# How the excess under the mask responds to a changed parameter

**Question.** A long stripe of width $w=$ 1 µm is opened in a mask on float-zone silicon, and dry oxidation injects self-interstitials through it. The ratio of diffusivity to surface loss coefficient is $\lambda=D/k=$ 2 µm. I look at the surface under the mask, $x=$ 60 µm from the stripe's centre line. What happens to the steady excess there if I change one thing at a time:

1. $k$ is doubled;
2. $D$ is doubled;
3. the stripe is widened to 20 µm;
4. sinks are added to the bulk?

## Model and conventions

I treat the wafer as a half-space $z>0$, with $z$ pointing into the silicon. The excess $c$ over equilibrium obeys $\nabla^2c=0$ and vanishes far away. The stripe supplies a uniform flux $g$ for $|x|<w/2$. The loss coefficient $k$ is the same under oxide and mask, so at $z=0$

$$-D\,\partial_z c = g(x)-k\,c .$$

Each change below keeps the other parameters, including $g$, fixed.

## The tail in two steps

First I integrate the surface balance over $x$. The Fourier mode $e^{iqx-|q|z}$ has surface amplitude $\hat g(q)/(k+D|q|)$. At $q=0$ this gives

$$\int c(x,0)\,dx=\frac{gw}{k}.$$

Seen from $x\gg\lambda,w$, the surface profile acts as a line with this content. The harmonic function with that boundary value is

$$c\simeq\frac{gw}{k}\,\frac{z}{\pi(x^2+z^2)} .$$

Second, its slope at the distant surface delivers a flux $D\,\partial_zc=gwD/(\pi kx^2)$. Under the mask this arriving flux must equal the loss $kc$, hence

$$\boxed{c(x,0)\simeq\frac{g\,w\,D}{\pi k^2x^2}}$$

One factor $1/k$ comes from the content near the stripe, the other from the loss at the point of observation. I use this split for the predictions.

## The integral I calculate with

For finite distances I write $C=kc/g$ and invert the Fourier amplitude. The response to a line source is

$$K(x)=\frac1\pi\int_0^\infty\frac{\cos qx}{1+\lambda q}\,dq=\frac{1}{\pi\lambda}\int_0^\infty\frac{t\,e^{-t|x|/\lambda}}{1+t^2}\,dt ,$$

where the second form follows by rotating the contour to $q=it/\lambda$ and taking the real part. Integrating $K$ over the stripe gives, for $x>w/2$ and $a_\pm=(x\pm w/2)/\lambda$,

$$C(x)=\frac1\pi\int_0^\infty\frac{e^{-a_-t}-e^{-a_+t}}{1+t^2}\,dt .$$

Since $1-t^2<1/(1+t^2)<1$ for $t>0$,

$$\frac1{a_-}-\frac1{a_+}-2\left(\frac1{a_-^3}-\frac1{a_+^3}\right)<\pi C<\frac1{a_-}-\frac1{a_+}=\frac{\lambda w}{x^2-w^2/4}.$$

Divided by $\lambda w/x^2$, both bounds tend to 1 when $x/\lambda$ and $x/w$ grow. So $x^2c$ approaches a nonzero constant, and the tail is algebraic, not exponential.

For the unchanged stripe the boxed formula gives $C=$ 1.77 × 10⁻⁴, and the integral gives 1.76 × 10⁻⁴. For a narrow stripe, one further order in the expansion of $1/(1+t^2)$ multiplies the boxed result by $1-6\lambda^2/x^2$. This tells me which way the calculated factors for changes 1 and 2 should deviate.

## Change 1: surface loss doubled

**Reasoning.** The content near the stripe halves. The flux arriving at $x$ therefore halves, and the surface there needs half the concentration to remove a given flux. The excess should fall to $1/4$.

**Calculation.** I halve $\lambda$ in the integral and also halve the unit $g/k$. The excess becomes 0.251 times its old value. This lies above $1/4$, because the negative correction $-6\lambda^2/x^2$ shrinks with $\lambda$.

## Change 2: diffusivity doubled

**Reasoning.** The content $gw/k$ does not contain $D$. The same content now sends twice the flux through the bulk, so the distant excess should double. But the integral of $c$ over the surface is fixed, so a gain in the tail must be paid for elsewhere. I expect a loss at the stripe.

**Calculation.** At $x$ the factor is 1.96, below 2 because the negative correction has grown. At the stripe's centre, integrating $K$ over both halves gives

$$C(0)=1-\frac2\pi\int_0^\infty\frac{e^{-tw/(2\lambda)}}{1+t^2}\,dt .$$

The integral increases with $\lambda$, so $C(0)$ decreases. It goes from 0.315 to 0.206. The same change thus has opposite signs at the two places.

## Change 3: stripe widened

**Reasoning.** At fixed flux per area the total supply grows in proportion to $w$, so the first estimate is a factor 20. The centre line stays where it was, but one edge has moved towards me. For $x>0$, $K$ is a sum of decaying exponentials with positive weights and is therefore convex. Its average over a wider stripe is larger, so the true factor must exceed the estimate.

**Calculation.** With the new $a_\pm$ the factor is 20.6. The excess grows more than in proportion to the width.

## Change 4: sinks in the bulk

**Reasoning.** I now let the bulk capture interstitials, with an assumed capture length $L=$ 20 µm, so that $\nabla^2c=c/L^2$. The distant surface is fed through the bulk, and capture along the way lowers the supply. With $r^2=x^2+z^2$, the function that replaces the harmonic one for unit line content is

$$\frac{z}{\pi Lr}\,K_1(r/L),$$

where $K_1$ is the modified Bessel function. Comparing slopes at $z=0$, to leading order in $\lambda/L$ and $\lambda/x$, the old tail is multiplied by

$$\frac xL\,K_1\!\left(\frac xL\right).$$

Here this is 0.120. For $x\gg L$ the factor tends to $\sqrt{\pi x/(2L)}\,e^{-x/L}$. This change replaces the algebraic law by an exponential cutoff, whereas the first three rescale its coefficient.

**Calculation.** In the Fourier amplitude $|q|$ becomes $\sqrt{q^2+1/L^2}$. The rotated contour contributes beyond the branch point $q=i/L$. With $b=\lambda/L$ and $t=\sqrt{s^2+b^2}$,

$$C_L(x)=\frac1\pi\int_0^\infty\left(e^{-a_-t}-e^{-a_+t}\right)\frac{s^2}{(s^2+b^2)(1+s^2)}\,ds .$$

For $b=0$ this returns the earlier integral. The ratio $C_L/C$ is 0.119, slightly below the leading-order prediction.

Far from the stripe, the curves for the first three changes run nearly parallel to the unchanged one, while the curve with bulk sinks bends away downwards. They show the calculated surface excess against the distance from the centre line, in units of the unchanged $g/k$. The unchanged stripe has $w=$ 1 µm and $\lambda=$ 2 µm; the widened one has $w=$ 20 µm, and the sinks have $L=$ 20 µm.

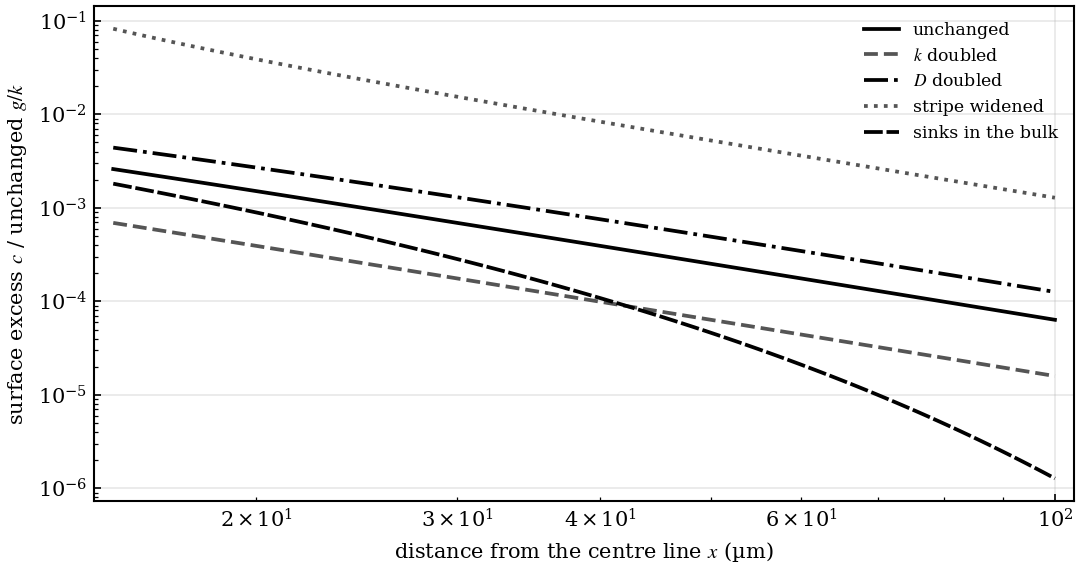

## Summary of the responses

All factors refer to the excess at $x=$ 60 µm, relative to the unchanged stripe.

| Change | Predicted factor | Calculated factor |
|---|---:|---:|
| $k$ doubled | $1/4$ | 0.251 |
| $D$ doubled | $2$ | 1.96 |
| $w$ raised to 20 µm | 20 | 20.6 |
| bulk capture, $L=$ 20 µm | 0.120 | 0.119 |

Doubling $k$ and halving $D$ both halve $\lambda$, yet they do not have the same effect: the boxed formula gives $1/4$ for the first and $1/2$ for the second. The ratio $D/k$ sets the shape of the profile, while $g/k$ sets its scale, and $k$ enters through both.